# The exchange-correlation kernel as a local-field factor, and the Hubbard form

## 1. Premises and conventions

I work in Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in Bohr radii $a_0$ and energies in hartrees. By a potential I mean the potential energy of an electron. Spatial Fourier transforms are $g(\mathbf q)=\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}g(\mathbf r)$, which turns the Coulomb repulsion $1/r$ into $v(q)=4\pi/q^2$.

My premises are these.

1. The electrons move in a rigid, uniform, neutralising background at zero temperature. Their ground state is homogeneous, isotropic and spin-unpolarised, with density $n$.
2. The perturbation is independent of spin and varies as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ with $q>0$. It is switched on adiabatically, so $\omega$ carries an infinitesimal positive imaginary part. I keep the density to first order in it.
3. A Kohn–Sham system of non-interacting electrons reproduces the time-dependent density. Its unperturbed state is the filled Fermi sphere, and its exchange-correlation potential $v_{xc}$ is a causal, differentiable functional of the density.
4. For a static perturbation, $v_{xc}$ is the functional derivative of the ground-state energy $E_{xc}[n]$. As the density varies more and more slowly, $E_{xc}$ and its second variation tend to those of $\int d^3r\,e_{xc}(n(\mathbf r))$, where $e_{xc}(n)$ is the exchange-correlation energy per volume of the uniform gas.

The Hubbard form needs one further premise, which I state in section 6.

Counting two spin states per wave vector inside the Fermi sphere gives

$$n=\frac{k_F^3}{3\pi^2},\qquad \frac{dk_F}{dn}=\frac{\pi^2}{k_F^2},\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_s},\tag{1}$$

where $r_s$ is the radius of a sphere that holds one electron on average. I abbreviate

$$N=\frac{k_F}{\pi^2},\qquad \lambda=\frac{1}{\pi k_F},\qquad z=\frac{q}{2k_F}.$$

Here $N=dn/d(k_F^2/2)$ is the density of states per volume at the Fermi level, for both spins together, and $\lambda$ is a dimensionless coupling proportional to $r_s$.

## 2. From the kernel to the dielectric function

The kernel is the derivative $\delta v_{xc}(\mathbf r,t)/\delta n(\mathbf r',t')$ taken at the ground state. By premise 1 it depends on the positions through $|\mathbf r-\mathbf r'|$ and on the times through $t-t'$. Its action on a density change is therefore a convolution, which in Fourier space is the product $\delta v_{xc}=f_{xc}(q,\omega)\,\delta n$.

The Kohn–Sham electrons feel the external, Hartree and exchange-correlation potentials, and they respond to the sum with the non-interacting response function $\chi_0(q,\omega)$:

$$\delta n=\chi_0\,\delta v_s,\qquad \delta v_s=\delta v_{\rm ext}+v\,\delta n+f_{xc}\,\delta n.\tag{2}$$

Since $v(q)$ has no zero, I can measure the kernel in units of it. I define the local-field factor $G$ by

$$\boxed{f_{xc}(q,\omega)=-v(q)\,G(q,\omega).}\tag{3}$$

Then $\delta v_s=\delta v_{\rm ext}+v(1-G)\,\delta n$. In the local field that acts on a Kohn–Sham electron, exchange and correlation cancel the fraction $G$ of the induced Hartree potential.

The interacting response function is defined by $\delta n=\chi\,\delta v_{\rm ext}$. Inserting the second part of (2) into the first and collecting the terms in $\delta n$, I find

$$\chi=\frac{\chi_0}{1-v(1-G)\chi_0}.\tag{4}$$

To define a dielectric function I have to say which probe measures the field. I choose a classical test charge, which senses the electrostatic potential

$$\delta v_{\rm es}=\delta v_{\rm ext}+v\,\delta n,$$

and I set $\epsilon=\delta v_{\rm ext}/\delta v_{\rm es}$. Dividing the last equation by $\delta v_{\rm ext}$ gives

$$\frac1\epsilon=1+v\chi.\tag{5}$$

To obtain $\epsilon$ itself, I write (2) as $\delta n=\chi_0(\delta v_{\rm es}-vG\,\delta n)$ and solve for the density:

$$\delta n=\frac{\chi_0}{1+vG\chi_0}\,\delta v_{\rm es}.$$

Substituting this into $\delta v_{\rm ext}=\delta v_{\rm es}-v\,\delta n$ and dividing by $\delta v_{\rm es}$ yields

$$\boxed{\epsilon(q,\omega)=1-\frac{v\chi_0}{1+vG\chi_0}.}\tag{6}$$

This holds under premises 1 to 3, at any $q$ and $\omega$ for which the denominators do not vanish. Setting $G=0$ gives $\epsilon=1-v\chi_0$, which defines the random-phase approximation (RPA).

## 3. The non-interacting response

I need $\chi_0$ explicitly, and I will reuse its equation of motion for the Hubbard form. Let $\theta_{\mathbf k}$ be 1 inside the Fermi sphere and 0 outside, and let $E_{\mathbf k}=k^2/2$. For one spin direction, let $\delta\rho_{\mathbf k}$ be the element of the perturbed density matrix between the plane waves $\mathbf k+\mathbf q$ and $\mathbf k$, and let $U_{\mathbf k}$ be the same element of the perturbing potential. Linearising $i\dot\rho=[h,\rho]$, with $h$ the one-particle Hamiltonian, gives

$$(\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q})\,\delta\rho_{\mathbf k}=(\theta_{\mathbf k}-\theta_{\mathbf k+\mathbf q})\,U_{\mathbf k},\qquad \delta n=2\int\frac{d^3k}{(2\pi)^3}\,\delta\rho_{\mathbf k}.\tag{7}$$

A local potential has $U_{\mathbf k}=\delta v_s$ for every $\mathbf k$, so

$$\chi_0(q,\omega)=2\int\frac{d^3k}{(2\pi)^3}\,\frac{\theta_{\mathbf k}-\theta_{\mathbf k+\mathbf q}}{\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}}.$$

At $\omega=0$, the substitution $\mathbf k\to-\mathbf k-\mathbf q$ makes the term with $\theta_{\mathbf k+\mathbf q}$ equal to the term with $\theta_{\mathbf k}$, each taken as a principal value. With $c$ the cosine of the angle between $\mathbf k$ and $\mathbf q$,

$$\chi_0(q,0)=-\frac1{\pi^2}\int_0^{k_F}k^2dk\;{\rm P}\!\!\int_{-1}^{1}\frac{dc}{kqc+q^2/2}=-\frac{N}{2z}\int_0^1 t\ln\left|\frac{z+t}{z-t}\right|dt,$$

where $t=k/k_F$. The last integrand has the antiderivative $\tfrac12(t^2-z^2)\ln|(z+t)/(z-t)|+zt$, which is continuous at $t=z$. This gives the static Lindhard function,

$$\chi_0(q,0)=-NF(z),\qquad F(z)=\frac12+\frac{1-z^2}{4z}\ln\left|\frac{1+z}{1-z}\right|.\tag{8}$$

Expanding the logarithm in $z$ or in $1/z$, I get

$$F=1-\sum_{j=1}^\infty\frac{z^{2j}}{4j^2-1}\quad(z<1),\qquad F=\sum_{j=1}^\infty\frac{z^{-2j}}{4j^2-1}\quad(z>1).$$

The coefficients $1/(4j^2-1)$ telescope to a sum of $1/2$. Hence $0<F\le1$, with $F\to1$ as $z\to0$ and $F\to1/(3z^2)$ as $z\to\infty$.

## 4. The static long-wavelength limit

I fix the order of limits: first $\omega=0$, then $q\to0$. Consider the static density $n+a\cos(\mathbf q\cdot\mathbf r)$ with a small amplitude $a$. The first-order change of $E_{xc}$ vanishes, because the unperturbed $v_{xc}$ is constant and the cosine averages to zero. By premise 4 the second functional derivative of $E_{xc}$ is the static kernel. The Taylor factor $1/2$ and the mean value $1/2$ of the squared cosine then give a second-order change per volume of $\tfrac14a^2f_{xc}(q,0)$.

For $q\to0$, premise 4 lets me calculate the same change by averaging $e_{xc}(n+a\cos(\mathbf q\cdot\mathbf r))$ over a period, which gives $\tfrac14a^2e_{xc}''(n)$. Equating the two expressions,

$$f_0\equiv\lim_{q\to0}f_{xc}(q,0)=\frac{d^2e_{xc}}{dn^2}.\tag{9}$$

The kernel thus tends to a constant while $v$ grows as $1/q^2$. By (3), $G=-q^2f_{xc}/(4\pi)$, so

$$\boxed{G(q,0)\to\gamma_0\left(\frac{q}{k_F}\right)^2,\qquad \gamma_0=-\frac{k_F^2f_0}{4\pi}.}\tag{10}$$

Next I carry this limit into (6). Because $vG\chi_0=-f_{xc}\chi_0$ and $\chi_0\to-N$, the denominator tends to

$$S=1+Nf_0=1-4\gamma_0\lambda.\tag{11}$$

For $S\ne0$ the dielectric function diverges as $1/q^2$, with the coefficient

$$\kappa^2\equiv\lim_{q\to0}q^2\,[\epsilon(q,0)-1]=\frac{4\pi N}{S}=\frac{4k_F}{\pi S}.\tag{12}$$

The chemical potential of the uniform gas is $\mu=k_F^2/2+e_{xc}'(n)$, so (1) and (9) give $d\mu/dn=1/N+f_0=S/N$. Therefore $\kappa^2=4\pi\,dn/d\mu$, which is the compressibility sum rule. The number $S$ is the ratio of the inverse compressibility $n^2d\mu/dn$ to its value for free electrons.

## 5. The exchange value of the coefficient

I split $e_{xc}=e_x+e_c$, where the exchange part $e_x$ is the Fock energy per volume of the filled Fermi sphere and $e_c$ is the remainder. Exchange couples equal spins. The factor 2 for the two spin directions cancels the factor $1/2$ for counting pairs, leaving

$$e_x=-\int\frac{d^3k}{(2\pi)^3}\int\frac{d^3k'}{(2\pi)^3}\,\theta_{\mathbf k}\,\theta_{\mathbf k'}\,v(|\mathbf k-\mathbf k'|).\tag{13}$$

At fixed $\mathbf p=\mathbf k-\mathbf k'$, the remaining integral is the overlap volume of two Fermi spheres whose centres are a distance $p$ apart. For $u=p/(2k_F)\le1$ the overlap consists of two equal spherical caps:

$$V(p)=2\int_{uk_F}^{k_F}\pi(k_F^2-y^2)\,dy=\frac{4\pi k_F^3}{3}\left(1-\frac{3u}{2}+\frac{u^3}{2}\right).$$

For $u>1$ it is zero. The $p^2$ of the volume element cancels the $1/p^2$ of the interaction, and the bracket integrates to $3/8$ over $0\le u\le1$. Thus

$$e_x=-\frac{(4\pi)^2}{(2\pi)^6}\int_0^{2k_F}V(p)\,dp=-\frac{1}{4\pi^4}\cdot\frac{4\pi k_F^3}{3}\cdot2k_F\cdot\frac38=-\frac{k_F^4}{4\pi^3}.$$

Differentiating twice with the help of (1), I obtain

$$\frac{de_x}{dn}=-\frac{k_F}{\pi},\qquad f_0^{\,x}=\frac{d^2e_x}{dn^2}=-\frac{\pi}{k_F^2}.\tag{14}$$

The density cancels when I insert this into (10):

$$\boxed{\gamma_0^{\,x}=\frac14.}\tag{15}$$

With correlation included, the coefficient is $\gamma_0=\tfrac14-k_F^2e_c''(n)/(4\pi)$. With exchange alone, (11) becomes $S=1-\lambda$.

## 6. The Hubbard form

To build a kernel for finite $q$, I start from the time-dependent Hartree–Fock equation. It has the form (7) with two changes. The energies $E_{\mathbf k}$ acquire the Fock self-energy

$$\Sigma(k)=-\int\frac{d^3k'}{(2\pi)^3}\,v(|\mathbf k-\mathbf k'|)\,\theta_{\mathbf k'},\tag{16}$$

and the perturbing potential contains the change of the Fock operator:

$$U_{\mathbf k}=\delta v_{\rm ext}+v(q)\,\delta n-\int\frac{d^3k'}{(2\pi)^3}\,v(|\mathbf k-\mathbf k'|)\,\delta\rho_{\mathbf k'}.\tag{17}$$

The Hartree term involves both spins, whereas the exchange term involves the spin of the electron considered. Since the exchange term depends on $\mathbf k$, (7) is now an integral equation.

**Premise 5.** For a perturbation of given $q$, I replace the interaction $v(|\mathbf k-\mathbf k'|)$ in both exchange terms by a number $w(q)$ that is independent of $\mathbf k$ and $\mathbf k'$. The Hubbard model is the choice of $q^2+k_F^2$ for the squared momentum transfer:

$$w(q)=\frac{4\pi}{q^2+k_F^2}.$$

The replacement has two effects. The self-energy (16) becomes $-wn/2$, the same for every $\mathbf k$, and drops out of the energy difference in (7). The integral in (17) becomes $w$ times the induced density of one spin, which is $\delta n/2$ by premises 1 and 2. Hence

$$U_{\mathbf k}=\delta v_{\rm ext}+\left[v(q)-\tfrac12w(q)\right]\delta n.$$

This no longer depends on $\mathbf k$, so (7) gives $\delta n=\chi_0U$ with the $\chi_0$ of section 3. Comparison with (2) identifies the kernel as $-w/2$, and (3) gives the local-field factor:

$$\boxed{f_H(q)=-\frac{2\pi}{q^2+k_F^2},\qquad G_H(q)=\frac{q^2}{2(q^2+k_F^2)}.}\tag{18}$$

Both are real and independent of $\omega$, so the kernel is instantaneous. In real space it is the attractive Yukawa function $-e^{-k_Fr}/(2r)$. For $q\to\infty$, $G_H\to1/2$, and exchange then cancels the half of the Hartree potential that comes from electrons of the same spin.

In the opposite limit, (14) and (18) give

$$\boxed{f_H(0)=-\frac{2\pi}{k_F^2}=2f_0^{\,x},\qquad G_H\to\frac12\left(\frac{q}{k_F}\right)^2.}\tag{19}$$

The Hubbard kernel at $q=0$ is twice the exchange value. Used in (11), it gives $S=1-2\lambda$, whereas differentiating the exchange energy gives $1-\lambda$. It therefore violates the compressibility sum rule with respect to $e_x$. The Hubbard $S$ changes sign at $r_s=$ 3.01, half the value $r_s=$ 6.03 at which the exchange $S$ does.

## 7. Where the factor of two comes from

To locate the discrepancy, I calculate $f_0^{\,x}$ again in a way that displays which average of the interaction enters. To keep the intermediate terms finite I use $v_\eta(p)=4\pi/(p^2+\eta^2)$ and let $\eta\to0$ at the end.

Differentiating (13) with respect to $k_F$ puts one of the two wave vectors on the Fermi surface. With (1) and (16), the result is $de_x/dn=\Sigma(k_F)$. A second derivative acts on $\Sigma$ in two ways: the occupied sphere grows, and the point of evaluation moves outward with it.

Let $\langle\dots\rangle=\tfrac12\int_{-1}^1dc\,(\dots)$ be the average over the Fermi surface, with $c$ now the cosine of the angle between $\mathbf k$ and $\mathbf k'$. The growth of the sphere adds a shell to (16), which gives

$$\left.\frac{\partial\Sigma}{\partial k_F}\right|_{k=k_F}=-\frac{k_F^2}{2\pi^2}\langle v_\eta\rangle.$$

For the derivative with respect to $k$, I integrate by parts to move the gradient onto $\theta_{\mathbf k'}$. That gradient is $-\hat{\mathbf k}'\delta(k'-k_F)$, and its projection on $\hat{\mathbf k}$ supplies a factor $c$:

$$\left.\frac{\partial\Sigma}{\partial k}\right|_{k=k_F}=+\frac{k_F^2}{2\pi^2}\langle c\,v_\eta\rangle.$$

Adding the two and multiplying by $dk_F/dn$, I find

$$f_0^{\,x}=-\frac12\lim_{\eta\to0}\big\langle(1-c)\,v_\eta\big\rangle.\tag{20}$$

On the Fermi surface $|\mathbf k-\mathbf k'|^2=2k_F^2(1-c)$. The product $(1-c)v_\eta$ is therefore bounded by $2\pi/k_F^2$ and tends to that value for every $c<1$, so (20) reproduces (14).

A constant interaction $w$ in (20) gives $-w/2$, because $\langle c\rangle=0$. To reproduce exchange at $q=0$, the constant has to be $w(0)=4\pi/(2k_F^2)$, which is the Coulomb interaction at the mean squared momentum transfer on the Fermi surface, $2k_F^2$. The Hubbard choice has $k_F^2$ in that place, and this is the factor of two in (19).

I can display both choices in one family by taking $w=4\pi/(q^2+\xi k_F^2)$ with $\xi>0$:

$$G_\xi(q)=\frac{q^2}{2(q^2+\xi k_F^2)}=\frac{2z^2}{4z^2+\xi},\qquad \gamma_0=\frac{1}{2\xi}.\tag{21}$$

Hubbard's form is $\xi=1$. The member $\xi=2$ satisfies (15), and I call it exchange-matched. The limit $\xi\to\infty$ at fixed $q$ is the RPA.

## 8. Static screening of a point charge

I put a fixed positive point charge $Z$ at the origin, so that $\delta v_{\rm ext}(q)=-Zv(q)$. By (5), the induced electron density is

$$\delta n(q)=-Zv\chi=Z\,s,\qquad s=1-\frac{1}{\epsilon(q,0)}.$$

Equation (8) gives $v\chi_0=-\lambda F/z^2$. Inserting this into (6), I obtain

$$\epsilon=1+\frac{\lambda F}{z^2-\lambda GF},\qquad s(z)=\frac{\lambda F}{z^2+\lambda(1-G)F}.\tag{22}$$

Three consequences follow for the family (21). First, $F>0$ and $0\le G<1/2$, so the denominator of $s$ is positive and the static response has no pole. Second, $s\to1$ as $z\to0$, so the cloud holds $Z$ electrons whatever the value of $\xi$. Third, at each $z>0$ the function $s$ increases with $G$, and $G_\xi$ decreases with $\xi$. The three kernels are therefore ordered:

$$s_{\rm RPA}<s_{\xi=2}<s_{\xi=1}.\tag{23}$$

The induced density at the charge is the inverse Fourier transform at $r=0$. With $q=2k_Fz$ and (1),

$$\delta n(r=0)=\frac{Z}{2\pi^2}\int_0^\infty q^2s\,dq=12\,nZ\int_0^\infty z^2s(z)\,dz.\tag{24}$$

For the energy I use the Hellmann–Feynman theorem with $Z$ as the parameter. The electrostatic potentials of the unperturbed electrons and of the background cancel. The term $E_2$ of second order in $Z$ then follows from the attraction between the charge and its cloud:

$$\frac{dE_2}{dZ}=-\int d^3r\,\frac{\delta n(\mathbf r)}{r}=-\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,Zs=-\frac{2Z}{\pi}\int_0^\infty s\,dq.$$

Integrating from zero charge supplies a factor $1/2$, and the screening energy is

$$E_2=-\frac{Z^2}{\pi}\int_0^\infty s\,dq=-\frac{2k_FZ^2}{\pi}\int_0^\infty s(z)\,dz.\tag{25}$$

Both integrals converge, since the large-$z$ limit of $F$ gives $s\to\lambda/(3z^4)$. Their weights are positive, so by (23) the density at the charge and the magnitude of $E_2$ both increase from the RPA to the exchange-matched kernel, and again to the Hubbard kernel.

## 9. Illustration: a proton in an electron-gas model of aluminium

I represent aluminium by a uniform gas with an assumed density parameter $r_s=$ 2, and the numbers below belong to this model. Equation (1) gives $n=$ 2.01 × 10²³ cm$^{-3}$ and $k_F=$ 18.1 nm$^{-1}$, and the coupling is $\lambda=$ 0.332. For the proton I set $Z=1$.

I take $S$ from (11), $\kappa$ from (12) and $\epsilon$ from (22). All three values of $S$ are positive, so $\kappa$ is real. I evaluate (24) and (25) numerically up to $z=$ 100 and integrate the asymptotic form $\lambda/(3z^4)$ beyond that point.

| Quantity | RPA | Exchange-matched, $\xi=2$ | Hubbard, $\xi=1$ |
|---|---|---|---|
| $\gamma_0$ | 0 | 1/4 | 1/2 |
| $S$ | 1 | 0.668 | 0.337 |
| $\kappa$ (nm$^{-1}$) | 20.9 | 25.6 | 36.0 |
| $G$ at $q=k_F$ | 0 | 1/6 | 1/4 |
| $\epsilon(k_F,0)$ | 2.21 | 2.52 | 2.73 |
| $\delta n(r=0)/n$ | 2.76 | 2.89 | 2.94 |
| $E_2$ (eV) | −10.2 | −10.8 | −11.1 |

In each column the first-order density at the proton exceeds $n$. In keeping with premise 2, I read the last two rows as the coefficients of $Z$ and $Z^2$ in the expansions of the density and the energy.

Relative to the RPA, the exchange-matched kernel lowers $E_2$ by 0.55 eV and the Hubbard kernel lowers it by 0.88 eV. Going from $\xi=2$ to $\xi=1$ doubles the kernel at $q=0$ and multiplies the long-wavelength coefficient $\kappa^2$ by 1.99. The same change raises the induced density at the proton by 1.8 % and the magnitude of the screening energy by 3.1 %. In this model, the Hubbard factor of two thus changes the compressibility coefficient by a larger fraction than it changes either integral over the screening cloud.

Why do the two integrals depend so little on the kernel? I plot the induced density per unit charge, $s(z)$ of (22), for the three kernels at $r_s=$ 2; by (25) the area under each curve is proportional to $|E_2|$. The curves keep the order (23), but all start from $s=1$ and merge into the same tail $\lambda/(3z^4)$, so they separate appreciably only at intermediate wave vectors, of the order of $k_F$.

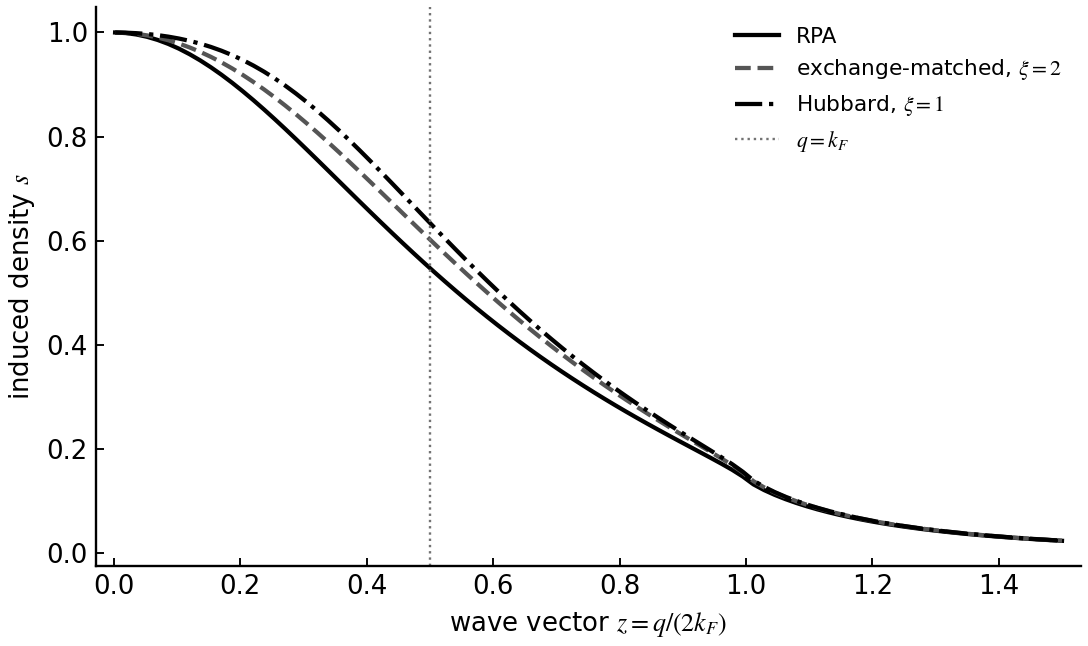

